# Dipole barrier of the infinite-wall jellium surface: limits and scaling

## Model and conventions

Non-interacting electrons with the free-electron mass $m$, charge $-e$ and two spin states fill the half-space $z>0$ behind an infinite wall at $z=0$. Their bulk density $n_0$ and temperature $T$ define

$$k_F=(3\pi^2n_0)^{1/3}=\frac{(9\pi/4)^{1/3}}{r_sa_0},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad \theta=\frac{k_BT}{E_F},$$

where $a_0$ is the Bohr radius. The positive background has number density $n_+=n_0$ for $z>z_b$ and zero elsewhere, and neutrality fixes its edge $z_b$.

The electrostatic energy $U(z)$ of an electron follows from Poisson's equation in SI units, with zero field at the wall. It does not act back on the orbitals. The dipole barrier is $D=U(0)-U(\infty)$, and $D_0$ is its value at $T=0$. The results hold under these premises.

## Results

**1. Edge and step at $T=0$.**

$$z_b=\frac{3\pi}{8k_F},\qquad D_0=\frac{e^2k_F}{3\pi^2\varepsilon_0}\left(\frac34-\frac{9\pi^2}{128}\right)=C\,\frac{e^2k_F}{\varepsilon_0},$$

with $C=1/(4\pi^2)-3/128$ = 0.00189. The step grows linearly with $k_F$.

**2. Depth at $T=0$.** Put $x=2k_Fz$ and $u=[U(z)-U(\infty)]/U_0$, with $U_0=e^2k_F/(12\pi^2\varepsilon_0)$. Then $u(0)=3-9\pi^2/32$, and the two regimes are:

| Regime | $n/n_0$ | $u$ |
|---|---|---|
| $x\ll1$ | $\frac{x^2}{10}\left[1-\frac{x^2}{28}+O(x^4)\right]$ | $u(0)-\frac{x^4}{120}\left[1-\frac{x^2}{70}+O(x^4)\right]$ |
| $x\gg1$ | $1+\frac{3\cos x}{x^2}-\frac{3\sin x}{x^3}$ | $\frac{3\cos x}{x^2}+\frac{9\sin x}{x^3}+O(x^{-4})$ |

Define the crossover as the depth at which the quartic term equals the whole step. It lies at $x_c=[120\,u(0)]^{1/4}$ = 2.28, close to the background edge $x_b=3\pi/4$ = 2.36. The first minimum of $U$ follows at $x_m$ = 3.34 and lies 0.806 $D_0$ below the bulk value.

The electron energy overshoots its bulk value, falling from $D_0$ above it at the wall to the minimum at $x_m$, just beyond the background edge, before settling in Friedel oscillations that decay as $x^{-2}$. The figure shows $[U-U(\infty)]/D_0=u/u(0)$ at $T=0$ together with the densities that produce it: $n/n_0$, which rises smoothly from zero, and $n_+/n_0$, which jumps at $x_b$ = 2.36. In these scaled variables the curves are the same for every $r_s$.

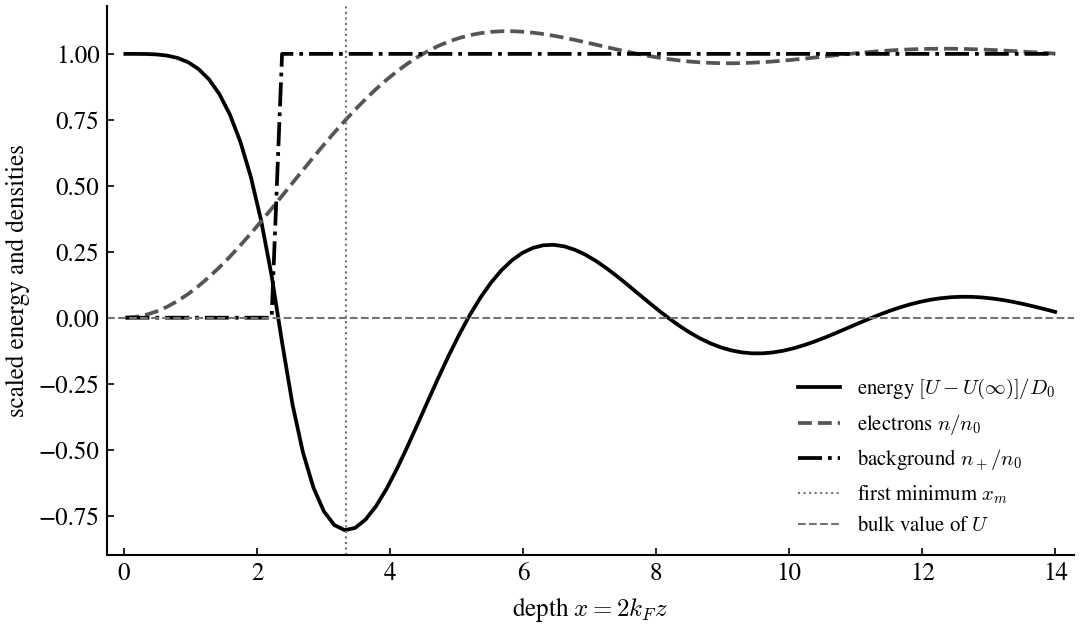

**3. Temperature at fixed density.** Let $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$ and $\eta=\mu/k_BT$, where the chemical potential $\mu$ is measured from zero kinetic energy. With the Fermi–Dirac integrals

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{s^j\,ds}{e^{s-\eta}+1},$$

the step is

$$D=\frac{e^2}{\varepsilon_0\lambda}\left[\frac{F_{-1/2}}{4\pi}-\frac{F_0^2}{16F_{1/2}}\right],\qquad F_{1/2}=\frac{n_0\lambda^3}{2}=\frac{4}{3\sqrt\pi}\,\theta^{-3/2}.\tag{1}$$

Its limits are

$$\frac{D}{D_0}=1+a\theta^2+O(\theta^4)\quad(\theta\ll1),\qquad \frac{D}{D_0}=\frac b\theta\left[1-c\,\theta^{-3/2}+O(\theta^{-3})\right]\quad(\theta\gg1),$$

where

$$a=\frac{\pi^2(3\pi^2-16)}{6(32-3\pi^2)},\qquad b=\frac{16(4-\pi)}{3(32-3\pi^2)},\qquad c=\frac{4}{3\sqrt\pi}\,\frac{\sqrt2-\pi(1-1/\sqrt2)}{4-\pi}.$$

The values are $a$ = 9.36, $b$ = 1.91 and $c$ = 0.433. Since the step first rises and finally decays as $1/T$, a maximum separates the regimes. Numerical maximisation of (1) puts it at $\theta_*$ = 0.48, with $D/D_0$ = 1.58.

**4. Density.** At $T=0$ the step is a pure power of $r_s$, namely $D_0$ = 1.24 eV$/r_s$. Its ratio to the Fermi energy is

$$\frac{D_0}{E_F}=\frac{r_s}{r_*},\qquad r_*=\frac{(9\pi/4)^{1/3}}{8\pi C}.$$

The two energies cross at $r_*$ = 40.3. At high density the step therefore grows without bound while becoming a vanishing fraction of $E_F$.

At fixed $T>0$ a second crossover lies at $\theta=1$, that is, at $r_T=(9\pi/4)^{1/3}(E_h/2k_BT)^{1/2}$, where $E_h$ is the Hartree energy. On its two sides

$$D=D_0\left[1+a\left(\frac{r_s}{r_T}\right)^4+\dots\right]\quad(r_s\ll r_T),$$

$$D=\frac{(4-\pi)e^2\hbar^2n_0}{16\,\varepsilon_0mk_BT}\left[1-c\left(\frac{r_T}{r_s}\right)^3+\dots\right]\quad(r_s\gg r_T).$$

The scaling thus changes from $n_0^{1/3}$ to $n_0$ as the gas is diluted.

## Numbers

The table evaluates the model at $r_s$ = 5.62, the value given for caesium, and for a model gate metal with an assumed $r_s$ = 2. All entries are results of the model. The last three rows concern heating, with $\theta$ taken at $T$ = 300 K; the other rows refer to $T=0$.

| Quantity | Jellium at the Cs density | Model gate metal |
|---|---|---|
| $k_F$ (1/nm) | 6.45 | 18.1 |
| $E_F$ (eV) | 1.59 | 12.5 |
| Edge $z_b$ (nm) | 0.183 | 0.0650 |
| Step $D_0$ (eV) | 0.221 | 0.621 |
| $D_0/E_F$ | 0.139 | 0.0496 |
| Position of first minimum (nm) | 0.259 | 0.0922 |
| $U-U(\infty)$ at that minimum (eV) | −0.178 | −0.500 |
| $\theta$ | 0.0163 | 0.00206 |
| Relative thermal shift $a\theta^2$ | 0.00249 | 3.99 × 10⁻⁵ |
| $k_BT$ at the maximum, $\theta_*E_F$ (eV) | 0.76 | 6.0 |

At this temperature $r_T$ = 44.0. Both systems lie on the high-density side of $r_*$ and $r_T$, and their thermal shifts are below one per cent.

## Proofs

### Dimensional analysis

At $T=0$ the filled set of orbitals contains the single length $1/k_F$, so $n_+-n$ is $n_0$ times a function of $k_Fz$. Poisson's equation is linear in $e^2/\varepsilon_0$, which has the dimension of energy times length. Hence $D_0$ is a pure number times $e^2k_F/\varepsilon_0$, independent of $m$ and $\hbar$. At $T>0$ the occupations depend on $k/k_F$ and $\theta$, so $D/D_0$ is a function of $\theta$.

### Edge and step

The orbitals are plane waves along the surface times $\sqrt{2/\pi}\,\sin k_zz$. At each $k_z<k_F$ the occupied disc of parallel momenta holds $(k_F^2-k_z^2)/2\pi$ electrons per unit area, including spin. Therefore

$$n(z)=\frac1{\pi^2}\int_0^{k_F}(k_F^2-k_z^2)\sin^2(k_zz)\,dk_z=n_0[1-h(x)],\qquad h=\frac{3j_1(x)}{x},$$

with $j_0=\sin x/x$ and $j_1=\sin x/x^2-\cos x/x$. The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give

$$H(x)\equiv\int_0^xh\,dx'=\tfrac32[\mathrm{Si}(x)-j_1(x)],\qquad\int_0^xx'h\,dx'=3[1-j_0(x)],$$

where Si is the sine integral. These integrals tend to $3\pi/4$ and $3$. The electron deficit and its first moment are then

$$N=\int_0^\infty(n_0-n)\,dz=\frac{k_F^2}{8\pi},\qquad M=\int_0^\infty z(n_0-n)\,dz=\frac{k_F}{4\pi^2}.\tag{2}$$

Poisson's equation, $U''=(e^2/\varepsilon_0)(n_+-n)$, gives $U'(\infty)=(e^2/\varepsilon_0)(N-n_0z_b)$. Neutrality makes this vanish, so $z_b=N/n_0=3\pi/(8k_F)$.

Because $H-3\pi/4=O(x^{-2})$, the boundary term $zU'$ vanishes at infinity. Integration by parts yields

$$D=\frac{e^2}{\varepsilon_0}\int_0^\infty z(n_+-n)\,dz=\frac{e^2}{\varepsilon_0}\left(M-\frac{N^2}{2n_0}\right).\tag{3}$$

Inserting (2), for which $N^2/2n_0=3k_F/128$, proves result 1.

### Depth

In scaled form Poisson's equation reads $u''=h-\Theta(x_b-x)$, with $\Theta$ the unit step function. The solution with $u'(0)=0$ and $u(\infty)=0$ is

$$u=x[H(x)-x_b]+3j_0(x)-\tfrac12(x_b-x)^2\,\Theta(x_b-x).\tag{4}$$

Near the wall $h=1-x^2/10+x^4/280-\dots$, and two integrations of $h-1$ give the small-$x$ form. At large $x$, insert

$$\mathrm{Si}(x)=\frac\pi2-\frac{\cos x}{x}\left(1-\frac2{x^2}\right)-\frac{\sin x}{x^2}\left(1-\frac6{x^2}\right)+O(x^{-5})$$

into (4). The terms of order $1$ and $1/x$ cancel, leaving the large-$x$ form.

Since $h<1$ for $x>0$, the slope $u'=H-x$ is negative up to $x_b$. Beyond the edge, $u'=H-x_b$ rises while $j_1>0$. Its first zero solves $\mathrm{Si}(x_m)-j_1(x_m)=\pi/2$, and there (4) reduces to $u=3j_0(x_m)$. This completes result 2.

### Temperature

The Fermi function satisfies $f(\epsilon)=\int_\epsilon^\infty(-f')\,dE$. The thermal density profile is therefore an average of zero-temperature profiles with Fermi wave number $k=\sqrt{2mE}/\hbar$ and weight $-f'(E)$.

When cut off at a finite depth, the integral for $N$ is bounded by a constant times $k^2$. The integral for $M$ and the boundary term are bounded by a constant times $k$. By dominated convergence (3) remains valid, with

$$n_0=\frac{\langle k^3\rangle}{3\pi^2},\qquad N=\frac{\langle k^2\rangle}{8\pi},\qquad M=\frac{\langle k\rangle}{4\pi^2}.$$

Integration by parts gives $\langle k^p\rangle=(4\pi/\lambda^2)^{p/2}\,\Gamma(p/2+1)\,F_{p/2-1}$. Thus $n_0=2F_{1/2}/\lambda^3$, $N=F_0/(2\lambda^2)$ and $M=F_{-1/2}/(4\pi\lambda)$, which proves (1).

For $\theta\ll1$, the Sommerfeld expansion at fixed $n_0$ gives $\mu=E_F[1-\pi^2\theta^2/12+O(\theta^4)]$ and

$$\langle k^p\rangle=k_F^p\left[1+\frac{\pi^2}{24}\,p(p-3)\,\theta^2+O(\theta^4)\right].$$

Both $M$ and $N$ acquire the factor $1-\pi^2\theta^2/12$. In (3), $C$ is then replaced by $C+(\pi^2/256-1/48)\theta^2$, which gives $a$.

For $\theta\gg1$, use $F_j=e^\eta-e^{2\eta}/2^{j+1}+\dots$ and eliminate $\eta$ in favour of $y=F_{1/2}$:

$$F_{-1/2}=y-\frac{y^2}{2\sqrt2}+O(y^3),\qquad\frac{F_0^2}{F_{1/2}}=y-\left(1-\frac1{\sqrt2}\right)y^2+O(y^3).$$

Equation (1) becomes

$$D=\frac{e^2n_0\lambda^2}{32\pi\varepsilon_0}\left\{4-\pi-\left[\sqrt2-\pi\left(1-\frac1{\sqrt2}\right)\right]y+O(y^2)\right\}.$$

With $\lambda^2=4\pi/(k_F^2\theta)$ this gives $b$ and $c$, completing result 3.

### Density

The identities $e^2/\varepsilon_0=4\pi E_ha_0$ and $E_F=E_h(k_Fa_0)^2/2$ give $D_0=4\pi CE_hk_Fa_0$ and $D_0/E_F=8\pi C/(k_Fa_0)=r_s/r_*$. They also give $\theta=(r_s/r_T)^2$. Substituting this into the two limits of result 3 proves result 4.